Fundamental gap, Kohn–Sham gap and derivative discontinuity: a two-orbital model of Li⁺

1. The general statement

Conventions. The electrons are nonrelativistic, at zero temperature, in a fixed external potential v(r). The density n(r) is summed over spin. Energies are in hartree. E(M) is the ground-state energy for an integer number M of electrons, with E(0) = 0. The mean number 𝒩 = ∫n d³r may be fractional. The ionization energy and electron affinity of the N-electron system are

  I = E(N−1) − E(N),  A = E(N) − E(N+1).  (1)

The fundamental gap is I − A. For Li⁺, N = 2, and the neighbours are Li²⁺ and Li.

Functionals. With kinetic energy T̂ and electron repulsion Ŵ, define

  F[n] = min Tr Γ(T̂ + Ŵ),  T_s[n] = min Tr ΓT̂.  (2)

Both minima run over the density operators Γ in Fock space that have density n. With the Hartree energy J[n], set E_xc = F − T_s − J. The derivatives of J and E_xc with respect to n are v_J and v_xc, and the Kohn–Sham (KS) potential is v_s = v + v_J + v_xc. Variations that change 𝒩 are admitted, so these derivatives contain no free constant.

Premises.

P1. E(M) is convex in M, strictly so at N−1, N and N+1. Each of these three ground states has a unique density; spin degeneracy is allowed.

P2. For fractional 𝒩 near N, the ground-state density is also a ground-state ensemble density of noninteracting electrons, and F and T_s are differentiable there.

P3. v_s has limits v_s⁻ and v_s⁺ as 𝒩 → N from below and from above. Each limit has a closed-shell noninteracting ground state with the density of the interacting N-electron ground state.

Step 1: straight lines. By P1 the lowest ensemble with 𝒩 = N ± ω, 0 < ω < 1, mixes the two adjacent integers:

  E(N ± ω) = (1 − ω)E(N) + ωE(N ± 1).  (3)

The density mixes with the same weights and is therefore continuous at N. The slope μ = dE/d𝒩 equals −I below N and −A above N.

Step 2: Euler equation. Minimizing F[n] + ∫vn d³r at fixed 𝒩 gives

  δF/δn(r) + v(r) = μ.  (4)

The potential v is the same on both sides. Hence δF/δn jumps at N by I − A, at every point r.

Step 3: KS form. Inserting F = T_s + J + E_xc turns (4) into

  δT_s/δn(r) + v_s(r) = μ.  (5)

This is the Euler equation of noninteracting electrons in v_s. Their chemical potential is the energy of the partly filled level, so that level lies at μ. Let ε_H and ε_L be the highest occupied and lowest empty levels of N electrons in v_s⁻. Just below N the partly filled level is H, so

  ε_H = −I.  (6)

Step 4: the jump is a constant. By P3, v_s⁺ and v_s⁻ give the same density. By the Hohenberg–Kohn theorem for noninteracting electrons they differ by a constant. Since v is fixed and v_J is continuous, the constant belongs to v_xc:

  v_xc⁺(r) − v_xc⁻(r) = Δ_xc.  (7)

The orbitals are unchanged, and every level moves by Δ_xc.

Step 5: the gap. Just above N the partly filled level is L, now at ε_L + Δ_xc. By (5), δT_s/δn tends to ε_H − v_s⁻ from below. From above it tends to (ε_L + Δ_xc) − (v_s⁻ + Δ_xc) = ε_L − v_s⁻. Its jump is thus ε_L − ε_H. Adding the jumps of δT_s/δn and v_xc and comparing with Step 2 gives the Perdew–Levy relation

  I − A = (ε_L − ε_H) + Δ_xc.  (8)

With (6) this becomes

  Δ_xc = −A − ε_L.  (9)

In (9), ε_L belongs to v_s⁻. The same level in v_s⁺ lies at −A.

2. The model

The affinity of Li⁺ involves three electrons, and one spatial orbital holds two. The smallest basis therefore has two orthonormal orbitals: an inner one, a, and an outer one, b, which stand for the 1s and 2s shells. Take

  Ĥ = T̂ + Ŵ + v_a n̂_a + v_b n̂_b,
  T̂ = −t Σ_s (a_s† b_s + b_s† a_s),
  Ŵ = V N̂(N̂ − 1)/2 + U n̂_a↑ n̂_a↓.  (10)

Here s is the spin, n̂_a and n̂_b count the electrons in each orbital, and N̂ = n̂_a + n̂_b. Every pair of electrons repels with energy V; a pair in the inner orbital repels with V + U. The premises are t > 0, V > 0 and U ≥ 0.

The off-diagonal one-body term plays the part of the kinetic energy. The diagonal energies (v_a, v_b) are the external potential, and the occupations (n_a, n_b) are the density. "Constant in space" now means "equal on a and b".

Use sum and difference variables:

  𝒩 = n_a + n_b,  m = n_a − n_b,
  v_a = v̄ − d,  v_b = v̄ + d.

The external energy is then v̄𝒩 − dm, and

  ∂/∂n_a = ∂/∂𝒩 + ∂/∂m,  ∂/∂n_b = ∂/∂𝒩 − ∂/∂m.  (11)

Define the Hartree energy as the classical repulsion of the mean occupations, self-repulsion included:

  J = V𝒩²/2 + U n_a²/2,
  v_J,a = V𝒩 + U n_a,  v_J,b = V𝒩.  (12)

J is smooth and contributes nothing to a jump.

3. Ground states at integer number

Write m_M for the value of m in the M-electron ground state.

One electron. The matrix has diagonal entries v̄ ∓ d and off-diagonal entry −t. So

  E(1) = v̄ − R₁,  m₁ = d/R₁,  R₁ = √(d² + t²).  (13)

Three electrons. For a given spin projection the configurations are a²b, with energy 3(v̄ + V) + U − d, and ab², with energy 3(v̄ + V) + d. They are coupled by an element of magnitude t. So

  E(3) = 3(v̄ + V) + U/2 − R₃,  m₃ = (d − U/2)/R₃,
  R₃ = √((d − U/2)² + t²).  (14)

Four electrons. Both orbitals are full: E(4) = 4v̄ + 6·V + U and m₄ = 0.

Two electrons. Write E(2) = 2v̄ + V + x. The triplet states have x = 0. In the singlet basis a², ab, b², the number x is an eigenvalue of the matrix with rows

  ( U − 2d,  −√2 t,  0 )
  ( −√2 t,  0,  −√2 t )
  ( 0,  −√2 t,  2d ).  (15)

The middle state has diagonal entry 0 and is coupled to the others, so the lowest eigenvalue is negative. The ground state is therefore a singlet. The characteristic equation is

  x³ − Ux² − Bx + 2t²U = 0,  B = 4d² − 2dU + 4t².

The shift x = U/3 + y gives y³ − 3p²y + q = 0, with

  p = √(U² + 3B)/3,  q = 2t²U − UB/3 − 2U³/27.

Setting y = −2p cos θ gives cos 3θ = q/(2p³). The lowest root, called x from here on, is

  x = U/3 − 2p cos[(1/3) arccos(q/(2p³))].  (16)

The first and last rows of (15) give the amplitudes of a² and b² relative to that of ab, and with them the density:

  c_a = √2 t/(U − 2d − x),  c_b = √2 t/(2d − x),
  m₂ = 2(c_a² − c_b²)/(1 + c_a² + c_b²).  (17)

Convexity. The second differences D(M) = E(M−1) + E(M+1) − 2E(M) are

  D(1) = V + x + 2R₁,
  D(2) = I − A = V + U/2 − R₁ − R₃ − 2x,
  D(3) = V + x + 2R₃.  (18)

Three bounds show that they are positive for every d.

(a) Matrix (15) is its U = 0 form, whose lowest eigenvalue is −2R₁, plus diag(U, 0, 0). Hence x ≥ −2R₁ and D(1) ≥ V.

(b) It is also the U = 0 form with d replaced by d − U/2, plus diag(0, 0, U). Hence x ≥ −2R₃ and D(3) ≥ V.

(c) Let h be the one-electron matrix at v̄ = 0. Take a trial determinant with the ↑ electron in the ground state of h and the ↓ electron in the ground state of h + U|a⟩⟨a|. These two eigenvalues are −R₁ and U/2 − R₃. Since ⟨n̂_a↑ n̂_a↓⟩ ≤ ⟨n̂_a↓⟩, the variational principle gives x ≤ U/2 − R₁ − R₃. Together with x < 0 this yields D(2) > V.

So P1 holds in the model.

4. The interacting functional

Write 𝒩 = 2 + σω with 0 ≤ ω < 1, where σ = −1 below the integer and σ = +1 above it. Let e_M(d) = E(M) − Mv̄. By (3), the ground-state ensemble has

  e(𝒩, d) = (1 − ω)e₂(d) + ω e_(2+σ)(d),
  m = (1 − ω)m₂ + ω m_(2+σ).  (19)

The Hellmann–Feynman theorem gives m_M = −∂e_M/∂d. For t > 0 the ground states with M = 1, 2, 3 are not eigenstates of n̂_a − n̂_b. Second-order perturbation theory then gives ∂²e_M/∂d² < 0, so each m_M rises strictly with d. As d runs over the real line, m₁ and m₃ run from −1 to 1, and m₂ runs from −2 to 2. Each density with |m| < 2 − ω therefore belongs to one value of d.

Any Γ with density (𝒩, m) obeys Tr Γ(T̂ + Ŵ) − d′m ≥ e(𝒩, d′) for every d′. Equality holds for the ground-state ensemble at the value of d′ that produces m. Hence

  F(𝒩, m) = max over d′ of [e(𝒩, d′) + d′m].  (20)

The bracket is stationary at the maximum, so the change of d′ drops out of the first derivatives. At the densities (19) of the ion the maximum lies at d′ = d, and

  ∂F/∂m = d,  ∂F/∂𝒩 = σ(e_(2+σ) − e₂) = μ − v̄,  (21)

with μ = −I for σ = −1 and μ = −A for σ = +1. By (11), ∂F/∂n_a + v_a = ∂F/∂n_b + v_b = μ. This is the Euler equation (4), here obtained by differentiating F on each side of 𝒩 = 2.

5. The Kohn–Sham system

Put noninteracting electrons in the potential v_s,a = s̄ − δ, v_s,b = s̄ + δ. The levels are

  ε_∓ = s̄ ∓ ρ,  ρ = √(δ² + t²).

An electron in the lower level contributes δ/ρ to m and −t²/ρ to the kinetic energy. An electron in the upper level contributes the opposite amounts.

For 𝒩 ≤ 2 all electrons are in the lower level. For 𝒩 > 2 that level is full and the upper one holds 𝒩 − 2. The lower occupation exceeds the upper one by

  g = 2 − |𝒩 − 2| = 2 − ω.

Thus m = gδ/ρ, and the kinetic energy is −gt²/ρ. A ground-state ensemble minimizes the kinetic energy at its own density, so this is T_s. Solving for δ gives

  δ = tm/√(g² − m²),  ρ = tg/√(g² − m²),
  T_s = −t√(g² − m²).  (22)

The densities (19) satisfy |m| < g, so each has a KS potential. Both F and T_s are differentiable for 0 < ω < 1, and P2 holds. Since dg/d𝒩 = −σ,

  ∂T_s/∂m = δ,  ∂T_s/∂𝒩 = σρ.  (23)

At 𝒩 = 2 the derivative with respect to m is continuous. The derivative with respect to 𝒩 jumps from −ρ₀ to +ρ₀, where ρ₀ is ρ at g = 2, m = m₂. The jump equals the level spacing, as in Step 5:

  ε_L − ε_H = 2ρ₀ = 4t/√(4 − m₂²).  (24)

6. The exchange-correlation potential and its jump

Differentiate E_xc = F − T_s − J with (11), (12), (21) and (23):

  v_xc,a = μ − v̄ − σρ + (d − δ) − V𝒩 − U n_a,
  v_xc,b = μ − v̄ − σρ − (d − δ) − V𝒩.  (25)

Here n_a = (𝒩 + m)/2, with m from (19) and δ, ρ from (22). Adding the external and Hartree potentials gives

  v_s,a = μ − σρ − δ,  v_s,b = μ − σρ + δ.

So s̄ = μ − σρ, and the levels are

  below 2:  ε_− = −I,  ε_+ = −I + 2ρ;
  above 2:  ε_− = −A − 2ρ,  ε_+ = −A.  (26)

On each side the partly filled level stays at μ for every ω, while the other level lies 2ρ away from it.

Now let ω → 0. The quantities 𝒩, m, n_a, δ and ρ have the same limits from both sides. Both limiting potentials have the level spacing 2ρ₀ > 0 and reproduce m₂, so P3 holds. Two terms of (25) jump: μ by I − A, and −σρ by −2ρ₀. These terms are common to both lines of (25), so the jump is the same on a and on b. With (18) and (24),

  Δ_xc = V + U/2 − R₁ − R₃ − 2x − 4t/√(4 − m₂²).  (27)

Equations (16), (17) and (27) give the discontinuity in closed form. It does not depend on v̄.

7. Numbers

Assume the model parameters v_a = −4.5, v_b = −1.0, t = 0.3, U = 1.3 and V = 0.4, all in hartree. The first is the hydrogenic 1s energy −Z²/2 for Z = 3. All results below are those of the model with these assumed values, not measured properties of Li⁺.

Then v̄ = -2.75, d = 1.75, R₁ = 1.77553, R₃ = 1.14018 and x = -2.28004.

  M    E(M)    m_M
  1    -4.52553    0.98562
  2    -7.38004    1.93054
  3    -7.54018    0.96476
  4    -7.30000    0

From the total energies,

  I = 2.85451,  A = 0.16014,  I − A = 2.69437.

The two-electron density is n_a = 1.96527, n_b = 0.03473. Inverting it with (22) gives δ = 1.10841 and the KS gap 2ρ₀ = 2.29657.

Equations (19), (25) and (26) give the following values across the integer. The rows 2⁻ and 2⁺ are the one-sided limits.

  𝒩    m    ε_−    ε_+    v_xc,a    v_xc,b
  1.5    1.45808    -2.85451    -0.29871    -0.84155    0.06557
  1.9    1.83605    -2.85451    -0.52231    -1.50369    -0.32156
  2⁻     1.93054    -2.85451    -0.55794    -1.66948    -0.39782
  2⁺     1.93054    -2.45671    -0.16014    -1.27168    -0.00002
  2.1    1.83396    -2.45585    -0.16014    -1.31303    -0.04003
  2.5    1.44765    -2.45126    -0.16014    -1.47726    -0.20012

Between 2⁻ and 2⁺ the density is unchanged. Both levels and both components of v_xc rise by

  Δ_xc = 0.39780 hartree = 10.8 eV.

The constancy is a property of the limit. The differences v_xc(2 + ω) − v_xc(2 − ω) are unequal at the finite ω listed here, and they approach a common value:

  ω    on a    on b
  0.1    0.19067    0.28153
  0.01    0.37708    0.38641
  0.001    0.39573    0.39666
  limit    0.39780    0.39780

The jump can also be found from values of E_xc, without (21) or (25). Evaluate E_xc from (12), (20) and (22) at the two-electron density, and again with one occupation changed by ±10⁻⁶. The right difference quotient minus the left one is 0.3978 for n_a and 0.3978 for n_b, in agreement with (27).

8. Three special cases

No extra inner repulsion, U = 0. Then R₃ = R₁, x = −2R₁ and m₂ = 2d/R₁. The KS gap is 2R₁ and the fundamental gap is 2R₁ + V, so Δ_xc = V. The interaction depends on N̂ alone and changes no eigenstate. It leaves the density and the KS gap as they are, and its whole contribution to I − A is the discontinuity.

Weak mixing, t → 0 with G = 2d − U > 0. Then x → −G, R₁ → d and R₃ → G/2, so I − A → G + V. To leading order the configuration ab has weight 2t²/G², while that of b² is of order t⁴. Hence m₂ = 2 − 4t²/G² + O(t⁴), and (24) gives 2ρ₀ → G. In this limit

  ε_H → v_a + U + V,  ε_L → v_b + V,
  −A → v_b + 2·V,  Δ_xc → V.

The empty KS level contains the repulsion of one electron. An electron added to the outer orbital is repelled by two. The discontinuity supplies the missing V. At the assumed value of t, (27) differs from this limit by Δ_xc − V = −0.0022 hartree.

Equal occupations, d = U/4. Write u = U/4. The first and last diagonal entries of (15) are both 2u, so m₂ = 0 and the KS gap is 2t. The symmetric combination of a² and b² couples to ab with element −2t, which gives x = u − √(u² + 4t²). Also R₁ = R₃ = √(u² + t²). Then (27) becomes

  Δ_xc = V − 2t + 6t²/[√(u² + 4t²) + √(u² + t²)].  (28)

For U > 0 the denominator exceeds 3t, so Δ_xc < V. With the assumed t and U, and d reset to U/4, Δ_xc is negative for V < 0.120 hartree, although P1–P3 still hold. These premises therefore do not fix the sign of Δ_xc in the model.

The KS gap stays below the fundamental gap throughout the figure, where both gaps and their difference Δ_xc are plotted against v_b at the assumed v_a = −4.5, t = 0.3, U = 1.3 and V = 0.4 hartree. The discontinuity dips to 0.280 hartree at equal occupations, d = U/4. As v_b rises and the mixing weakens, both gaps grow almost linearly and Δ_xc approaches V.

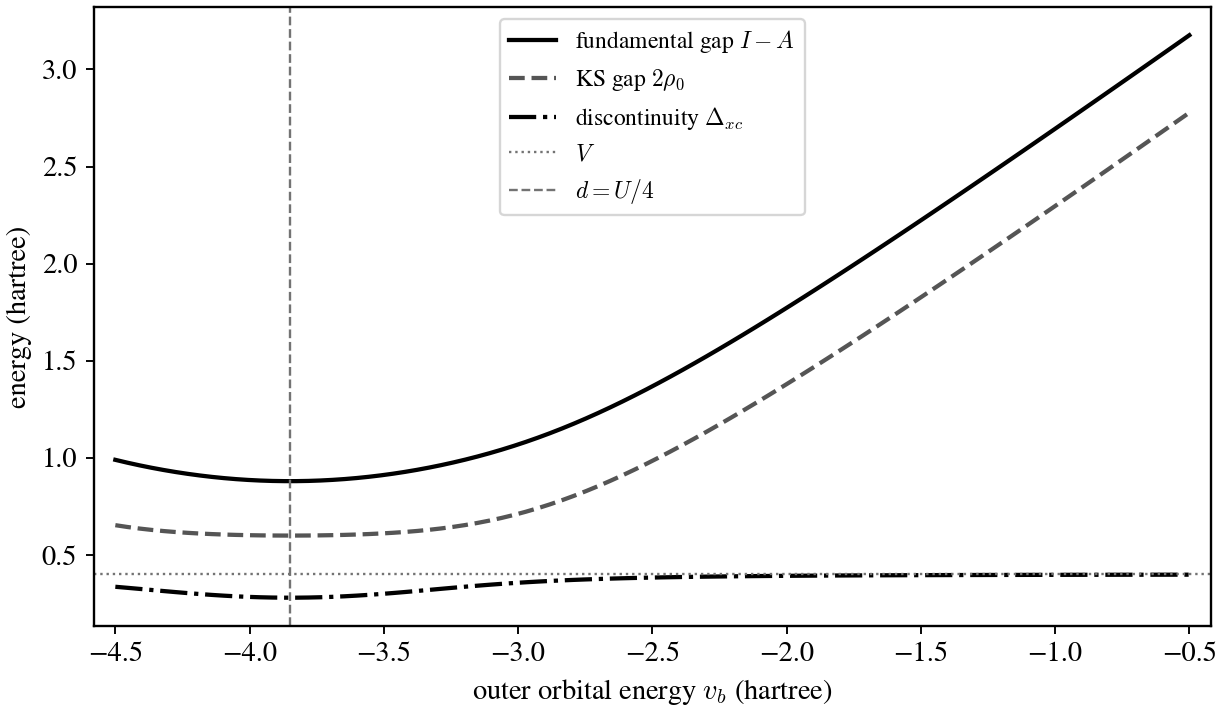

9. Comparison with the general statement

Premises. P1–P3 were assumed in Section 1. In the model they are proved for t > 0, V > 0, U ≥ 0 and every d.

Constant jump, (7). The density fixes the potential difference δ, which is continuous at 𝒩 = 2. The Euler equation fixes the mean s̄ = μ − σρ, which jumps. The KS orbitals depend on δ and t, so they are continuous too.

Highest occupied level, (6). The first line of (26) gives ε_H = −I = -2.85451 hartree.

Gap, (8). Equations (18), (24) and (27) give I − A = (ε_L − ε_H) + Δ_xc. For the model ion of Section 7, in hartree,

  2.6944 = 2.2966 + 0.3978.

The KS potential reproduces the interacting density, yet its gap falls short of I − A by 14.8 percent.

Affinity, (9). The empty level of v_s⁻ lies at ε_L = -0.55794 hartree, below −A = -0.16014 hartree. The distance between them is −A − ε_L = 0.39780 hartree, which is the jump of v_xc on each orbital.